\section*{Thermal cancellation voltage of an injection phase shifter}

\subsection*{Result}

A forward-biased silicon rib of length $L$ and core area $A$ carries the current $I$ at terminal voltage $V$. The voltage at which its steady-state carrier and self-heating phases cancel is
\begin{equation}
V^*=\frac{V_\infty}{F(x)},\qquad
V_\infty=\frac{a\tau}{eAr\theta},\qquad
F(x)=1-\frac{\tanh x}{x},\qquad
x=\frac{L}{2\ell},\qquad \ell=\sqrt{\kappa A r}.
\label{main}
\end{equation}
Here $a=A_e+A_h$ is the sum of the positive plasma-index coefficients, $\tau$ the carrier lifetime, $e$ the elementary charge, $\theta=dn/dT>0$, $\kappa$ the thermal conductivity of the core, and $r$ the thermal resistance to the substrate for unit length, in K\,m/W. For $L/\ell\to\infty$ the voltage tends to $V_\infty$, which is independent of length. Carriers dominate for $V<V^*$ and heating dominates for $V>V^*$.

\paragraph{Premises.}
\begin{itemize}
\item Injection is uniform, with equal electron and hole densities and constant $\tau$.
\item The index change is linear, $\Delta n=-(A_e\,\Delta N+A_h\,\Delta P)+\theta\,\Delta T$, and both parts have the same modal overlap $\Gamma$.
\item All electrical power $IV$ becomes heat in the core, uniformly along $L$.
\item Heat leaves sideways through $r$ and axially through the area $A$ to ends held at substrate temperature.
\item All coefficients are constant. A positive phase means a longer optical path.
\end{itemize}

\subsection*{Limits and leading corrections}

The dependence on $a$, $\tau$ and $\theta$ is a pure power law, $V^*\propto a\tau/\theta$. The other parameters act through $Ar$, $\kappa$ and $L$. For $L\gg\ell$ (small $Ar$, small $\kappa$ or large $L$),
\begin{equation}
V^*=V_\infty\left[1+\frac{2\ell}{L}+O\!\left(\frac{\ell^2}{L^2}\right)\right]
\simeq\frac{a\tau}{e\theta}\left[\frac{1}{Ar}+\frac{2}{L}\sqrt{\frac{\kappa}{Ar}}\right].
\label{long}
\end{equation}
For $L\ll\ell$ (large $Ar$, large $\kappa$ or small $L$),
\begin{equation}
V^*=V_s\left[1+\frac{2x^2}{5}+O(x^4)\right]\simeq V_s+\frac{6}{5}V_\infty,
\qquad V_s=\frac{12\,\kappa a\tau}{e\theta L^2}.
\label{short}
\end{equation}
In this second regime the leading term contains neither $r$ nor $A$: raising the thermal resistance further no longer lowers the leading term.

The leading terms meet at $x=\sqrt3$, that is at $L=2\sqrt3\,\ell$. There $V^*=$ 2.18$\,V_\infty$.

\subsection*{Crossovers at fixed voltage}

\begin{center}
\begin{tabular}{ll}
Parameter varied & Heating dominates when \\ \hline
$\tau$ (likewise $a$) & $\tau<eAr\theta VF(x)/a$ \\
$\theta$ & $\theta>a\tau/[eArVF(x)]$ \\
$Ar$ & $V>V_s$ and $Ar>L^2/(4\kappa x_1^2)$ \\
$L$ & $V>V_\infty$ and $L>2\ell x_2$ \\
$\kappa$ & $V>V_\infty$ and $\kappa<L^2/(4Ar\,x_2^2)$
\end{tabular}
\end{center}
The numbers $x_1$ and $x_2$ are the positive roots of
\begin{equation}
g(x_1)=\frac{V}{V_s},\qquad F(x_2)=\frac{V_\infty}{V},\qquad
g(x)=\frac{x^2}{3F(x)}=\frac{x^3}{3(x-\tanh x)}.
\label{roots}
\end{equation}
If $V\le V_s$, carriers dominate for every $Ar$. If $V\le V_\infty$, they dominate for every $L$ and every $\kappa$.

\subsection*{Numbers for an undercut silicon rib}

The model assumes $A_e=$ 1 nm$^3$, $A_h=$ 3 nm$^3$, $\tau=$ 10 ns, $A=$ 0.1 $\mu$m$^2$, $\theta=$ 0.0002 K$^{-1}$ and, for the undercut, $r=$ 10 K\,m/W. For $\kappa$ it takes the compiled bulk value 130 W/(m\,K) (Ioffe Institute, temperature not stated). Then $V_\infty=$ 1.25 V, $\ell=$ 11.4 $\mu$m, and the leading terms cross at $L=$ 39.5 $\mu$m.

\begin{center}
\begin{tabular}{cccc}
$L$ ($\mu$m) & $V^*$ (V), Eq.~\eqref{main} & two terms of \eqref{long} (V) & two terms of \eqref{short} (V) \\ \hline
20 & 6.36 & 2.67 & 6.37 \\
100 & 1.62 & 1.53 & 1.69 \\
500 & 1.31 & 1.31 & 1.51
\end{tabular}
\end{center}

Take $L=$ 100 $\mu$m and $V=$ 1 V. The heating phase is 0.618 of the carrier phase in magnitude, so carriers dominate. With the other parameters fixed, heating takes over when $\tau$ falls below 6.18 ns, or when $r$ exceeds 18.0 K\,m/W. No length does so at this voltage, because $V<V_\infty$. At $V=$ 1.5 V, which exceeds $V_\infty$, heating dominates for lengths above 136 $\mu$m.

The cancellation voltage falls steeply with length in short ribs and flattens towards $V_\infty$ in long ones. The curves show $V^*$ from Eq.~\eqref{main} and the two-term forms of \eqref{short} and \eqref{long} against $L$, with $\tau=$ 10 ns, $A=$ 0.1 $\mu$m$^2$, $r=$ 10 K\,m/W and the other coefficients of the rib held fixed. The short-rib form follows the full result at small $L$ and the long-rib form at large $L$; in between, the full result lies below the former and above the latter.

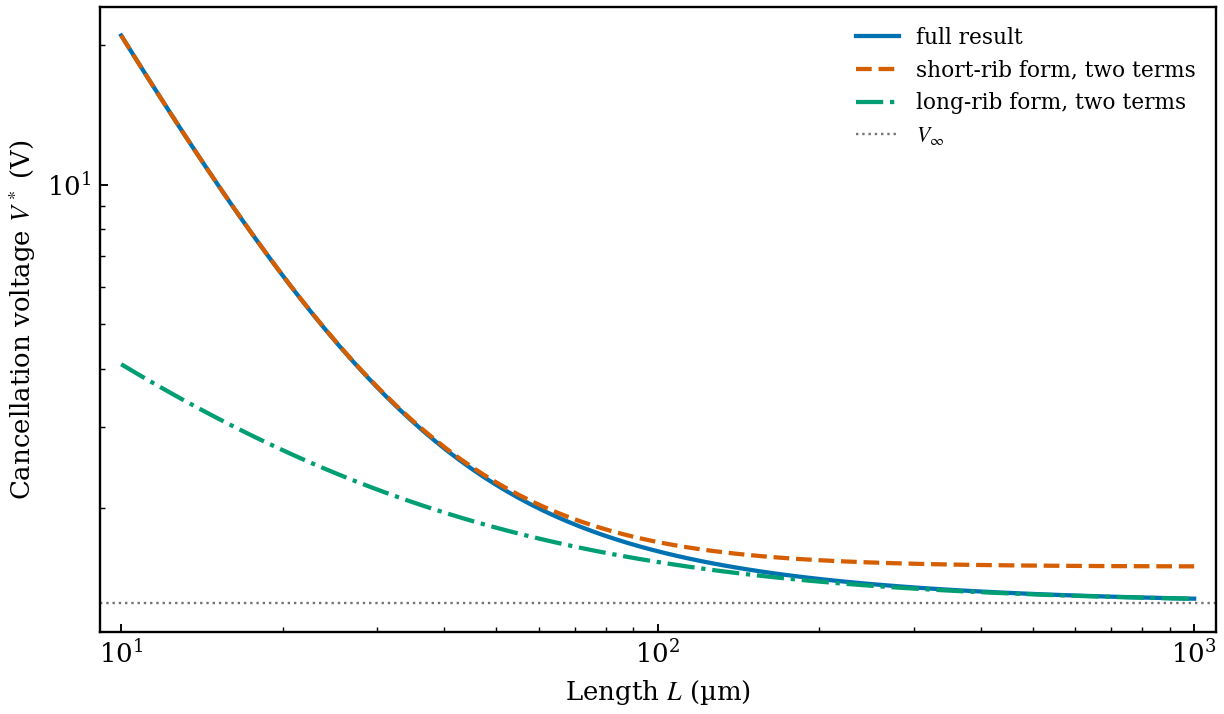

\subsection*{Proofs}

\paragraph{Temperature.} Let $z$ run from $-L/2$ to $L/2$. Heat balance for unit length reads
\begin{equation}
\kappa A\frac{d^2\Delta T}{dz^2}-\frac{\Delta T}{r}+\frac{IV}{L}=0,
\qquad \Delta T(\pm L/2)=0.
\end{equation}
Its solution and its average over the length are
\begin{equation}
\Delta T=\frac{rIV}{L}\left[1-\frac{\cosh(z/\ell)}{\cosh(L/2\ell)}\right],
\qquad
\overline{\Delta T}=\frac{rIV}{L}F(x).
\end{equation}

\paragraph{Phases.} In steady state injection balances recombination, so $\Delta N=\Delta P=I\tau/(eAL)$. At vacuum wavelength $\lambda$ the phases are
\begin{equation}
\varphi_c=-\frac{2\pi\Gamma}{\lambda}\frac{a\tau I}{eA},\qquad
\varphi_T=\frac{2\pi\Gamma}{\lambda}\,\theta rIVF(x).
\end{equation}
Their sum is
\begin{equation}
\varphi=\varphi_c\left(1-\frac{V}{V^*}\right),
\label{net}
\end{equation}
with $V^*$ from \eqref{main}. For $V\ll V^*$ the carrier phase is reduced by the fraction $V/V^*$. For $V\gg V^*$, writing $\varphi=\varphi_T(1-V^*/V)$ shows the heating phase reduced by the fraction $V^*/V$. The two magnitudes are equal at $V=V^*$.

\paragraph{Dimensional analysis.} In length, time, energy, charge and temperature, the nine quantities $V^*,a,\tau,e,A,r,\theta,\kappa,L$ have rank five. They form four independent groups, for which one may take
\begin{equation}
\Pi_1=\frac{eAr\theta V^*}{a\tau},\quad
\Pi_2=\frac{L^2}{\kappa Ar},\quad
\Pi_3=\frac{A}{L^2},\quad
\Pi_4=\frac{a}{L^3}.
\end{equation}
The condition $\varphi_c+\varphi_T=0$ contains the first two alone: $\Pi_1=1/F(\sqrt{\Pi_2}/2)$.

\paragraph{Expansions.} As $x\to\infty$, $\tanh x\to1$ with an exponentially small error, so $1/F=1+1/x+O(x^{-2})$. With $1/x=2\ell/L$ this is \eqref{long}. As $x\to0$,
\begin{equation}
x-\tanh x=\frac{x^3}{3}-\frac{2x^5}{15}+O(x^7),
\qquad g(x)=1+\frac{2x^2}{5}+O(x^4).
\end{equation}
Since $V_\infty=V_s x^2/3$, equation \eqref{main} becomes $V^*=V_s\,g(x)$, and \eqref{short} follows. Setting $V_\infty=V_s$ gives $x=\sqrt3$.

\paragraph{Uniqueness of the crossovers.} Write $t=\tanh x$ for $x>0$. From $\sinh x>x$ and $\cosh x>1$ follows $\sinh x\cosh x>x$, hence $t>x/\cosh^2x$. Therefore
\begin{equation}
F'(x)=\frac{t-x/\cosh^2x}{x^2}>0,
\end{equation}
and $F$ rises from 0 to 1. Further,
\begin{equation}
g'(x)=\frac{x^2h(x)}{3(x-t)^2},\qquad h=3x-3t-xt^2,\qquad
h'=2t\left(t-\frac{x}{\cosh^2x}\right)>0.
\end{equation}
Because $h(0)=0$, $h$ and $g'$ are positive, and $g$ rises from 1 without bound. Each equation in \eqref{roots} thus has one positive root if its voltage condition holds, and none otherwise. At fixed $L$ and $\kappa$, $V_s$ is fixed and $x$ falls as $Ar$ grows, which gives the $Ar$ row of the crossover table. At fixed $Ar$, $V_\infty$ is fixed and $x$ grows with $L$ and falls with $\kappa$, which gives the last two rows. The rows for $\tau$, $a$ and $\theta$ are $V>V^*$ solved for the parameter.